# Active arsenic below a growing silicon surface

A silicon film that takes up arsenic during growth contains material of different ages: the top has just been deposited, while the bottom has been hot for the whole run. If active arsenic is lost to clusters as time passes, this spread of ages becomes a depth profile. We derive the profile first for three sites with two states each, then for any depth and any reaction order above one. At each **Predict**, write down an answer before reading on.

## 1. The model

The film grows at 700 °C to a thickness $L$. Depth $d$ is measured downward from the final surface. There are five premises.

1. The surface is flat and advances at a constant rate $G$. The temperature is constant and uniform.
2. Each new layer is buried with an active concentration $C_0>0$ and with no clusters.
3. Buried arsenic has two states, active and clustered, with concentrations $C$ and $C_{\rm cl}$. Conversion runs one way, with a constant $k>0$ and an order $m$:
$$\frac{dC}{dt}=-kC^m,\qquad \frac{dC_{\rm cl}}{dt}=+kC^m .$$
4. There is no net transport of arsenic from one depth to another. The local motion that clustering requires is contained in $k$.
5. The reaction stops when growth stops.

By convention $kC^m$ counts atoms lost per unit volume and time, so the number of atoms in a cluster is absorbed into $k$. Adding the two rate equations gives $C+C_{\rm cl}=C_0$ at all times, which leaves one unknown at each depth.

For Si:As we take $m=3$, the order that the law of mass action gives when three active atoms combine in one step. The unit of $k$ is then cm$^6$/s. The growth temperature enters through the values of $k$, $G$ and $C_0$.

Now mark three thin sheets parallel to the surface, at the final depths $0$, $h$ and $2h$, with $2h\le L$. Call them sites $n=0,1,2$. Each has a continuous concentration $C_n$, and by premise 4 each evolves independently of the other two.

## 2. One site

A single site obeys $dC/dt=-kC^3$, with $t$ counted from the moment of its burial.

> **Predict.** The concentration falls quickly at first and then more slowly. Which power of $C$ changes at a constant rate?

Try $C^q$. The chain rule gives

$$\frac{d(C^q)}{dt}=qC^{q-1}\left(-kC^3\right)=-qk\,C^{q+2}.$$

The right side is a nonzero constant for $q=-2$. The quantity $1/C^2$ therefore rises at the rate $2k$, and

$$\frac{1}{C^2}=\frac{1}{C_0^2}+2kt. \tag{1}$$

The initial concentration sits in one term and the elapsed time in the other. The first term stays fixed while the second grows without bound.

## 3. Three sites

> **Predict.** How old is each site when growth ends? Which quantity changes by equal steps from one site to the next?

After site $n$ was buried, a thickness $nh$ grew on top of it. That took the time $t_n=nh/G$, which is the age of the site when the reaction stops. Site 0 has age zero and still holds $C_0$. By equation (1), $1/C^2$ rises by the same step $2kh/G$ from each site to the next, so

$$C_n=\frac{C_0}{\sqrt{1+n\lambda}},\qquad \lambda=\frac{2kC_0^2h}{G}. \tag{2}$$

Together with $C_{{\rm cl},n}=C_0-C_n$, this solves the three-site model in closed form.

For numbers, assume $k=$ 10⁻⁴⁴ cm$^6$/s and $G=$ 0.2 nm/s, and choose the spacing $h=$ 30 nm. Compare two films with assumed initial concentrations: film A with $C_0=C_A=$ 10²¹ cm$^{-3}$, and film B with half as much, $C_0=C_B=$ 5 × 10²⁰ cm$^{-3}$. All numerical results below belong to this model with these assumed parameters.

Neighbouring sites differ in age by $h/G=$ 150 s. Film A has $\lambda=3$, and film B, with $\lambda\propto C_0^2$, has $\lambda=3/4$.

> **Predict.** In film A, site 1 keeps half of its active arsenic. Does site 2 keep a quarter? And does film B stay a factor of two below film A at all three sites?

Both answers are no. Expressed through $C_A$, equation (2) reads

$$C_n^{A}=\frac{C_A}{\sqrt{1+3n}},\qquad C_n^{B}=\frac{C_A}{\sqrt{4+3n}} .$$

| Site | Depth (nm) | Age (s) | Film A (cm$^{-3}$) | Film B (cm$^{-3}$) | Ratio A/B |
|---|---|---|---|---|---|
| 0 | 0 | 0 | 1.00 × 10²¹ | 5.00 × 10²⁰ | 2 |
| 1 | 30 | 150 | 5.00 × 10²⁰ | 3.78 × 10²⁰ | 1.32 |
| 2 | 60 | 300 | 3.78 × 10²⁰ | 3.16 × 10²⁰ | 1.20 |

Site 2 of film A keeps the fraction $1/\sqrt7$, which is more than a quarter. The fractional loss rate is $kC^2$, so it has dropped fourfold by the time the concentration has halved. For the same reason the richer film loses a larger fraction per unit time than the poorer one, and their ratio moves toward one.

The table also shows that film B repeats film A, displaced by one site: $C_n^B=C_{n+1}^A$. After a time $h/G$, material in film A has fallen to the concentration at which film B starts. The rate depends on the present concentration alone, so from then on it follows the same course as fresh material in film B.

## 4. The general statement

> **Predict.** For a general order $m>1$, what replaces $1/C^2$, and how fast does it rise?

The chain rule now gives

$$\frac{d(C^{1-m})}{dt}=(1-m)C^{-m}\left(-kC^m\right)=(m-1)k .$$

Integrate from burial to the age $d/G$ of the material at depth $d$, and solve for $C$:

$$\boxed{C(d)=\left[C_0^{1-m}+(m-1)\frac{kd}{G}\right]^{-1/(m-1)}} \tag{3}$$

This holds under premises 1 to 5, for $m>1$ and $0\le d\le L$. The thickness $L$ does not appear in it. Growing for longer extends the profile at its deep end and leaves the dependence on distance from the final surface unchanged.

The two terms in the bracket are equal at the depth

$$d_*=\frac{G}{(m-1)\,k\,C_0^{m-1}},$$

and in terms of this length

$$C(d)=C_0\left(1+\frac{d}{d_*}\right)^{-1/(m-1)}. \tag{4}$$

Put $m=3$ and $d=nh$. Then $h/d_*=2kC_0^2h/G=\lambda$, and equation (4) becomes equation (2). The three-site values thus lie exactly on the general profile, for any spacing $h$. No discretisation error arises, because the sites exchange no arsenic and each rate equation was integrated in closed form.

Film A has $d_*=$ 10 nm and film B has $d_*=$ 40 nm. The difference equals $h$, the displacement seen in the table.

## 5. What deep material forgets

> **Predict.** At the same $k$ and $G$, can a sufficiently large $C_0$ lift site 2 to 5 × 10²⁰ cm$^{-3}$?

It cannot. Raising $C_0$ shrinks the positive term $C_0^{1-m}$ in equation (3), but leaves the other term untouched. For $d>0$ the profile therefore lies below the ceiling

$$C_\infty(d)=\left[\frac{G}{(m-1)kd}\right]^{1/(m-1)}, \tag{5}$$

which it approaches as $C_0\to\infty$. For $m=3$ the ceiling is $\sqrt{G/(2kd)}$. At site 2 it equals 4.08 × 10²⁰ cm$^{-3}$, below the target.

Since $C_0^{1-m}=(m-1)kd_*/G$, equation (3) can be written as

$$C(d)=C_\infty(d+d_*).$$

At given $m$, $k$ and $G$, all profiles are one curve displaced along the depth axis, and $C_0$ sets the displacement. Dividing by the ceiling gives

$$\frac{C(d)}{C_\infty(d)}=\left(\frac{d}{d+d_*}\right)^{1/(m-1)} .$$

This ratio tends to one as $d/d_*$ grows. Deep material thus approaches a concentration that does not contain $C_0$: it forgets its initial activation.

To say how deep is deep, require the ratio to be at least $1-\varepsilon$, with $0<\varepsilon<1$. Solving for the depth gives

$$d\ge d_\varepsilon=\frac{d_*}{(1-\varepsilon)^{-(m-1)}-1}.$$

For $\varepsilon=$ 5 %, this depth is 92.6 nm in film A and 370 nm in film B, provided the films are grown that thick. Both depths lie beyond site 2. The richer film comes within 5 % of the ceiling at the smaller depth, because $d_*\propto C_0^{-(m-1)}$.

Both profiles bend toward the same straight line of slope $-1/2$, the ceiling $C_\infty$, when $C$ is plotted against $d$ on logarithmic axes for films grown well past site 2, with $m=3$, $k=$ 10⁻⁴⁴ cm$^6$/s and $G=$ 0.2 nm/s. Near the surface each film stays close to its own $C_0$. The bend comes around $d_*$, at 10 nm in film A and 40 nm in film B, and far below these depths the initial factor of two between the films has all but vanished.

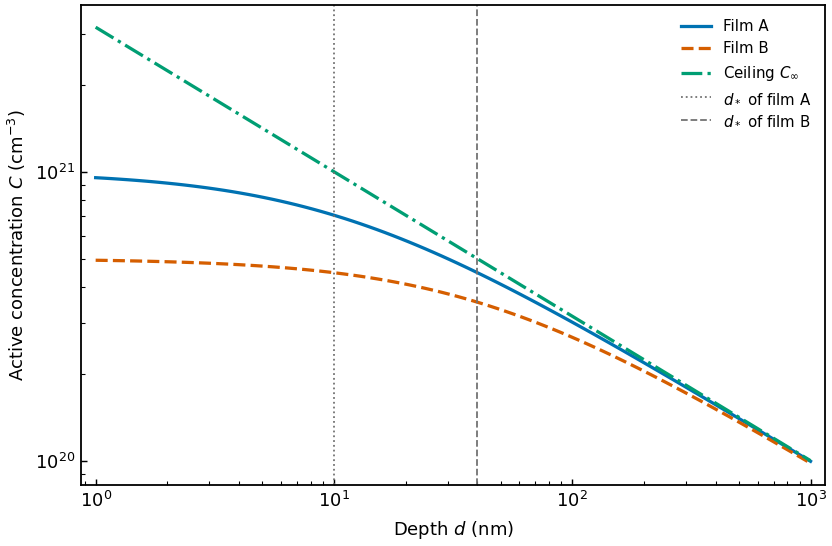

> **Predict.** Change $C_0$ by a small fraction. What share of that fractional change survives at each site of film A?

Differentiate $C^{1-m}=C_0^{1-m}+(m-1)kd/G$ with respect to $C_0$ at fixed $k$, $G$ and $d$. This gives $C^{-m}\,\partial C/\partial C_0=C_0^{-m}$, so the surviving share is

$$S=\frac{\partial\ln C}{\partial\ln C_0}=\left(\frac{C}{C_0}\right)^{m-1}=\frac{d_*}{d+d_*}. \tag{6}$$

In the three-site model $S=1/(1+n\lambda)$. For film A this is $1$, $1/4$ and $1/7$ at sites 0, 1 and 2.

The total concentration still equals $C_0$ at every depth, so the information about $C_0$ passes into the clusters. Of the extra arsenic that film A received compared with film B, the fraction $1-(C_2^A-C_2^B)/(C_A-C_B)=$ 87.7 % appears at site 2 as extra clustered arsenic.

> **Predict.** Would a first-order loss, $m=1$, also erase the initial value?

No. The equation $dC/dt=-kC$, with $k$ now an inverse time, gives $C=C_0e^{-kd/G}$ and hence $S=1$ at every depth. Both films would decay, but their ratio would stay at two. The decline of $S$ in equation (6) comes from a fractional loss rate $kC^{m-1}$ that increases with concentration.

## 6. Why three sites are the smallest set

> **Predict.** You know $G$, $h$ and the concentrations at sites 0 and 1. Can you deduce the order $m$?

You cannot. For any $m>1$, the choice

$$k=\frac{G\left(C_1^{1-m}-C_0^{1-m}\right)}{(m-1)h}$$

makes equation (3) pass through both values. A second-order law fitted to film A in this way has $1/C$ rising by $1/C_A$ per site. It predicts $C_A/3=$ 3.33 × 10²⁰ cm$^{-3}$ at site 2, where the third-order law gives 3.78 × 10²⁰ cm$^{-3}$.

The third site settles the order. With $p=m-1$, equal steps in $C^{-p}$ mean $C_0^{-p}+C_2^{-p}=2C_1^{-p}$, or

$$f(p)=\left(\frac{C_1}{C_0}\right)^p+\left(\frac{C_1}{C_2}\right)^p-2=0 .$$

Each power is a non-constant exponential in $p$ and has a positive second derivative. The function $f$ is therefore strictly convex and has at most two zeros. One zero is $p=0$, whatever the concentrations, so at most one order $m>1$ fits. For film A,

$$f(2)=\frac14+\frac74-2=0,$$

which returns $m=3$. Three sites are thus necessary and sufficient to fix $C_0$, $k$ and $m$ in a profile of the form (3) at known $G$.

## 7. Three checks on your understanding

> **Predict.** Both films are grown to $L=2h$. Does film A hold twice as much active arsenic per unit area as film B?

It holds less than twice as much. For $m=3$ the active amount per unit area is

$$N=\int_0^L\left(\frac{1}{C_0^2}+\frac{2kx}{G}\right)^{-1/2}dx=\frac{G}{k}\left[\frac{1}{C(L)}-\frac{1}{C_0}\right].$$

This gives 3.29 × 10¹⁵ cm$^{-2}$ for film A and 2.32 × 10¹⁵ cm$^{-2}$ for film B, a ratio of 1.42. Integrating the ceiling (5) instead gives the bound $N<\sqrt{2GL/k}=$ 4.90 × 10¹⁵ cm$^{-2}$, valid for any $C_0$.

> **Predict.** Film A is grown twice as fast, with $k$ and $C_0$ held fixed. What does site 2 hold?

Equation (3) contains depth and growth rate through the age $d/G$. Site 2 now has the age that site 1 had before, so it holds $C_A/2=$ 5.00 × 10²⁰ cm$^{-3}$. The ceiling rises by the factor $2^{1/(m-1)}=\sqrt2$ at every depth. Faster growth thus reaches the target of section 5, which no increase of $C_0$ could reach.

> **Predict.** Replace premise 5 by a hold at the growth temperature for a time $t_h$ after growth, with the same rate law at every site. Which hold gives film A the active profile that film B had at the end of growth?

The hold adds $t_h$ to every age, so the profile becomes $C(d+Gt_h)$, and $d_*$ is in effect replaced by $d_*+Gt_h$. The two films differ in $d_*$ by $h$. The required hold is therefore $t_h=h/G=$ 150 s, after which film A has the as-grown active profile of film B at every depth.